# Thomas–Fermi theory: Euler equation, chemical potential and linear screening

## 1. Premises and conventions

Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, are used up to Section 7. Potentials are potential energies of an electron: a point charge $Q$ at the origin contributes $-Q/r$. Unmarked integrals run over all space, and pointwise statements hold up to sets of zero volume.

1. The electrons are nonrelativistic, spin-unpolarised and at zero temperature. A plane wave of wave number $p$ has energy $p^2/2$ in each of $g$ equivalent valleys. For free electrons $g=1$.
2. The kinetic energy density at each point is that of a uniform gas with the local density $n(\mathbf r)$.
3. The interaction is the classical Coulomb (Hartree) energy. Exchange and correlation are omitted.
4. The external potential $v$ is locally integrable. A density is *admissible* if $n\ge0$ and its electron number and each energy term converge absolutely.
5. The electron number $N=\int n\,d^3r>0$ is a continuous variable, and a minimising density exists at the $N$ considered.

## 2. The energy functional

In a uniform gas the states fill $g$ spheres of radius $k_F$, with two spin states per wave vector. The density and the kinetic energy per volume are

$$n=2g\int_0^{k_F}\frac{4\pi p^2\,dp}{(2\pi)^3}=\frac{g k_F^3}{3\pi^2},\qquad t=2g\int_0^{k_F}\frac{p^2}{2}\,\frac{4\pi p^2\,dp}{(2\pi)^3}=\frac{g k_F^5}{10\pi^2}.$$

Eliminate $k_F$ and differentiate:

$$t(n)=\frac{3}{10}\left(\frac{3\pi^2}{g}\right)^{2/3}n^{5/3},\qquad t'(n)=\frac12\left(\frac{3\pi^2n}{g}\right)^{2/3}=\frac{k_F^2}{2}. \tag{1}$$

Premises 2 and 3 then give

$$E[n]=T+V+U=\int t(n)\,d^3r+\int vn\,d^3r+\frac12\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{2}$$

Write $E(N)$ for the infimum of $E[n]$ over admissible densities with $N$ electrons.

## 3. Change of the energy with the density

Define the Hartree potential $v_H$ and the function $w$ by

$$v_H(\mathbf r)=\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r',\qquad w=t'(n)+v+v_H.$$

Let $n$ and $n+f$ be admissible. Since $U$ is quadratic, $U[n+f]=U[n]+\int v_Hf\,d^3r+U[f]$. Hence

$$E[n+f]-E[n]=\int wf\,d^3r+R[f], \tag{3}$$

$$R[f]=\int\big[t(n+f)-t(n)-t'(n)f\big]\,d^3r+U[f].$$

The remainder $R$ has two properties.

**It is positive unless $f=0$.** The function $t$ is strictly convex, so the bracket is positive wherever $f\neq0$. With $\tilde f(\mathbf q)=\int f\,e^{-i\mathbf q\cdot\mathbf r}d^3r$ and the transform $4\pi/q^2$ of $1/r$, Parseval's theorem gives

$$U[f]=\frac12\int\frac{d^3q}{(2\pi)^3}\,\frac{4\pi}{q^2}\,|\tilde f(\mathbf q)|^2\ge0.$$

**It vanishes faster than linearly:** $R[\lambda f]/\lambda\to0$ as $\lambda\to0^+$. The Coulomb part is proportional to $\lambda^2$. The bracket divided by $\lambda$ decreases to zero at each point, by convexity and differentiability of $t$, so its integral tends to zero by dominated convergence.

## 4. The Euler equation

Let $n$ be a minimiser. Variations must preserve both $N$ and the condition $n\ge0$. Define the constant

$$\mu=\frac1N\int wn\,d^3r. \tag{4}$$

Take any admissible density $h$, with electron number $N_h>0$, and set $f=h-(N_h/N)\,n$. Then $\int f\,d^3r=0$, and $n+\lambda f$ is admissible for $0<\lambda\le N/N_h$. The energy cannot fall along this path, so (3) and (4) give

$$0\le\lim_{\lambda\to0^+}\frac{E[n+\lambda f]-E[n]}{\lambda}=\int wf\,d^3r=\int(w-\mu)\,h\,d^3r.$$

Since $h\ge0$ is arbitrary, $w\ge\mu$. By (4), $\int(w-\mu)\,n\,d^3r=0$, and this integrand is nonnegative, so it vanishes:

$$w\ge\mu,\qquad (w-\mu)\,n=0. \tag{5}$$

There are two cases.

- Where $n>0$, $w=\mu$, so $t'(n)=\mu-v-v_H>0$.
- Where $n=0$, $t'(n)=0$, and $w\ge\mu$ reads $\mu-v-v_H\le0$.

With (1), the two combine into the **Euler equation**

$$\boxed{\;\frac12\left(\frac{3\pi^2n}{g}\right)^{2/3}=\max\big(\mu-v-v_H,\;0\big)\;} \tag{6}$$

For free electrons the left side is $\tfrac12(3\pi^2n)^{2/3}$. The local Fermi energy fills the gap between the total potential and the constant $\mu$, and the density is zero where that potential exceeds $\mu$.

**Sufficiency and uniqueness.** Conversely, let an admissible $n$ with $N$ electrons satisfy (6) for some constant $\mu$. Then (5) holds. For any admissible $n'$ with $N'$ electrons, (3) and (5) give

$$E[n']-E[n]=\mu\,(N'-N)+\int(w-\mu)\,n'\,d^3r+R[n'-n]\;\ge\;\mu\,(N'-N). \tag{7}$$

For $N'=N$ the difference is positive unless $n'=n$. A solution of (6) is therefore the unique minimiser.

## 5. The constant $\mu$ is $dE/dN$

Bound $E(N+\delta N)$ from both sides. Taking the infimum over $n'$ in (7) gives

$$E(N+\delta N)\ge E(N)+\mu\,\delta N.$$

For an upper bound use the trial density $(1+s)\,n$ with $s=\delta N/N>-1$. The three terms of (2) scale with powers $5/3$, $1$ and $2$:

$$E(N+\delta N)\le(1+s)^{5/3}T+(1+s)V+(1+s)^2U=E(N)+s\left(\tfrac53T+V+2U\right)+O(s^2).$$

By (4), $\tfrac53T+V+2U=\int wn\,d^3r=\mu N$. Thus

$$0\le E(N+\delta N)-E(N)-\mu\,\delta N\le O(\delta N^2).$$

Divide by $\delta N$ and let it tend to zero from either side. The derivative exists, and $\mu$ is the **chemical potential**:

$$\boxed{\;\mu=\frac{dE}{dN}\;} \tag{8}$$

## 6. Linear screening

Add three premises.

6. Equation (6) is applied to an infinite gas on a rigid, uniform positive background of density $n_0$.
7. A static charge density $\rho(\mathbf r)$ is added at fixed $\mu$. For a localised $\rho$, the total potential $\phi=v+v_H$ vanishes at infinity.
8. The perturbation is weak: $|\phi|\ll\mu$.

**Unperturbed gas.** For $\rho=0$ and $n=n_0$ the charges cancel, and we set $\phi=0$. With $k_F$ now the Fermi wave number at density $n_0$, (6) gives

$$\mu=\frac{k_F^2}{2},\qquad n_0=\frac{g\,(2\mu)^{3/2}}{3\pi^2},\qquad \frac{dn_0}{d\mu}=\frac{3n_0}{2\mu}=\frac{gk_F}{\pi^2}.$$

The derivative is taken along the family of neutral uniform gases, each with $\phi=0$.

**Perturbed gas.** With $u=-\phi/\mu$, equation (6) and Poisson's equation become

$$n=n_0\,[\max(1+u,0)]^{3/2},\qquad \nabla^2\phi=4\pi\rho-4\pi(n-n_0). \tag{9}$$

Expand $(1+u)^{3/2}=1+\tfrac32u+\tfrac38u^2+\dots$ The quadratic term is $u/4$ times the linear one and is dropped under premise 8:

$$\delta n=n-n_0=-\frac{3n_0}{2\mu}\,\phi=-\frac{dn_0}{d\mu}\,\phi.$$

Insert this in Poisson's equation:

$$(\nabla^2-k^2)\,\phi=4\pi\rho,\qquad \boxed{\;k^2=4\pi\frac{dn_0}{d\mu}=\frac{4gk_F}{\pi}\;} \tag{10}$$

For free electrons $k^2=4k_F/\pi$.

**Periodic charge.** For $\rho=\rho_q\cos(\mathbf q\cdot\mathbf r)$, the Laplacian acts as $-q^2$, so

$$\phi=-\frac{4\pi\rho}{q^2+k^2},\qquad \delta n=\frac{k^2}{q^2+k^2}\,\rho,\qquad \epsilon(q)=1+\frac{k^2}{q^2}. \tag{11}$$

The dielectric function $\epsilon(q)$ is the ratio of the bare potential $-4\pi\rho/q^2$ to $\phi$.

**Point charge.** For $\rho=Q\,\delta(\mathbf r)$ and $r>0$, the spherically symmetric form of (10) is $(r\phi)''=k^2\,r\phi$. Premise 7 excludes the growing solution and leaves $\phi=Ae^{-kr}/r$. Gauss's law on a shrinking sphere requires $r^2\phi'\to Q$, so $A=-Q$:

$$\boxed{\;\phi(r)=-\frac{Q\,e^{-kr}}{r}\;}\qquad \delta n(r)=\frac{Qk^2}{4\pi}\,\frac{e^{-kr}}{r}. \tag{12}$$

With $x=kr$, the number of induced electrons is

$$\int\delta n\,d^3r=Q\int_0^\infty xe^{-x}\,dx=Q.$$

The cloud neutralises the added charge, and $1/k$ is the screening length.

## 7. Premise 8 for a point charge

Equation (12) gives

$$|u|=\eta\,\frac{e^{-x}}{x},\qquad \eta=\frac{k|Q|}{\mu}.$$

This falls monotonically from infinity to zero. It equals one at the radius $r_c=x_c/k$, where $x_ce^{x_c}=\eta$; thus $x_c=W(\eta)$, with $W$ the principal branch of the Lambert function. The fraction of the linear cloud inside $r_c$ is

$$P=\int_0^{x_c}xe^{-x}\,dx=1-(1+x_c)\,e^{-x_c}. \tag{13}$$

As $\eta\to0$, $x_c\simeq\eta$ and $P\simeq\eta^2/2$. The linear solution (12) has $|u|=(r_c/r)\,e^{-k(r-r_c)}$, so it satisfies $|u|\ll1$ for $r\gg r_c$. When $\eta\ll1$, this region contains nearly all of the linear cloud.

For any $\eta$, (12) is a bound. The convex function $[\max(1+u,0)]^{3/2}$ lies above its tangent at $u=0$, so

$$\Delta=n-n_0-\tfrac32n_0u\ge0.$$

The nonlinear equations (9) can be written as $(\nabla^2-k^2)\phi=4\pi(\rho-\Delta)$. Superposing point-charge solutions gives

$$\phi(\mathbf r)=-\frac{Qe^{-kr}}{r}+\int\frac{e^{-k|\mathbf r-\mathbf r'|}}{|\mathbf r-\mathbf r'|}\,\Delta(\mathbf r')\,d^3r'\;\ge\;-\frac{Qe^{-kr}}{r}. \tag{14}$$

For $Q>0$ the nonlinear well is nowhere deeper than the linear one.

## 8. Illustration: a model of phosphorus-doped silicon near the Mott density

Each phosphorus atom is modelled as a singly charged donor that gives one electron to a zero-temperature gas. The donors are smeared into the uniform background. Assume $g=$ 6 isotropic parabolic valleys with effective mass $m^*=$ 0.3 $m_e$. For the host take the static dielectric constant $\kappa=$ 11.7 (compiled value for silicon at 300 K, Ioffe Institute). The results below belong to this model.

The kinetic energy is now $\hbar^2p^2/2m^*$ and the Coulomb energy is $e^2/4\pi\varepsilon_0\kappa r$. With $a_0$ the Bohr radius and $E_h$ the hartree, choose the units

$$a^*=\kappa\,\frac{m_e}{m^*}\,a_0,\qquad E^*=\frac{m^*}{m_e}\,\frac{E_h}{\kappa^2}.$$

They satisfy $\hbar^2/(m^*a^{*2})=e^2/(4\pi\varepsilon_0\kappa a^*)=E^*$, so all formulas above carry over unchanged. Here $a^*=$ 2.06 nm and $E^*=$ 59.6 meV.

Define the model's Mott density by $n_M^{1/3}a^*=c_M$, with an assumed constant $c_M=$ 0.25. Then $n_M=$ 1.8 × 10¹⁸ cm⁻³. Take $n_0=$ 4.0 × 10¹⁸ cm⁻³, which is 2.3 times $n_M$.

| Quantity | Formula | In units of $a^*$, $E^*$ | In laboratory units |
|---|---|---|---|
| Fermi wave number | $k_F=(3\pi^2n_0/g)^{1/3}$ | 0.558 | 0.270 nm⁻¹ |
| Chemical potential above the band edge | $\mu=k_F^2/2$ | 0.156 | 9.28 meV |
| Screening wave number | $k=(4gk_F/\pi)^{1/2}$ | 2.06 | 1.00 nm⁻¹ |
| Screening length | $1/k$ | 0.484 | 1.00 nm |

**A weak doping ripple.** Modulate the donor density with relative amplitude $\rho_q/n_0=$ 0.01 and wavelength $2\pi/q=$ 20 nm. Equation (11) gives $\epsilon(q)=$ 11.1 and a potential amplitude of 0.0563 meV. The largest $|u|$ is 0.0061, so premise 8 is satisfied.

**One extra donor.** For $Q=1$, $\eta=$ 13.3 and $r_c=$ 1.93 nm. Equation (13) gives $P=$ 0.57: more than half of the linear cloud lies where $|u|>1$. Premise 8 is violated there, so (12) enters through the bound (14). At the mean donor spacing $n_0^{-1/3}=$ 6.30 nm, the potential screened by the host alone is −19.5 meV. With the electron gas, the Thomas–Fermi potential at that distance is no lower than −0.036 meV.

The depth of the linear well (12) crosses $\mu=$ 9.28 meV at $r_c$, so premise 8 holds only well beyond this radius. The plot compares this depth, for $Q=1$ and $n_0=$ 4.0 × 10¹⁸ cm⁻³, with that of the well screened by the host alone; the electron gas reduces it by the factor $e^{-kr}$, with $1/k=$ 1.00 nm. By (14), the depth of the nonlinear Thomas–Fermi well nowhere exceeds the lower curve, even inside $r_c$.

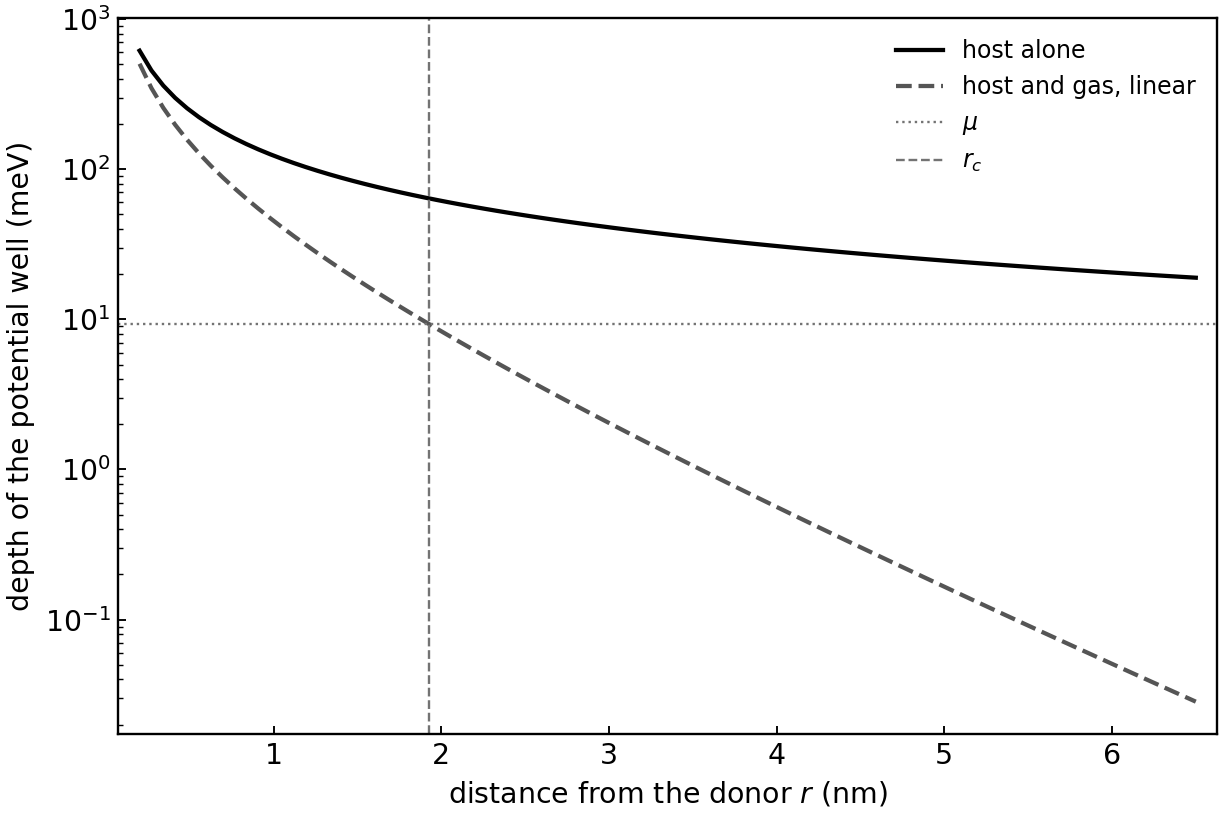

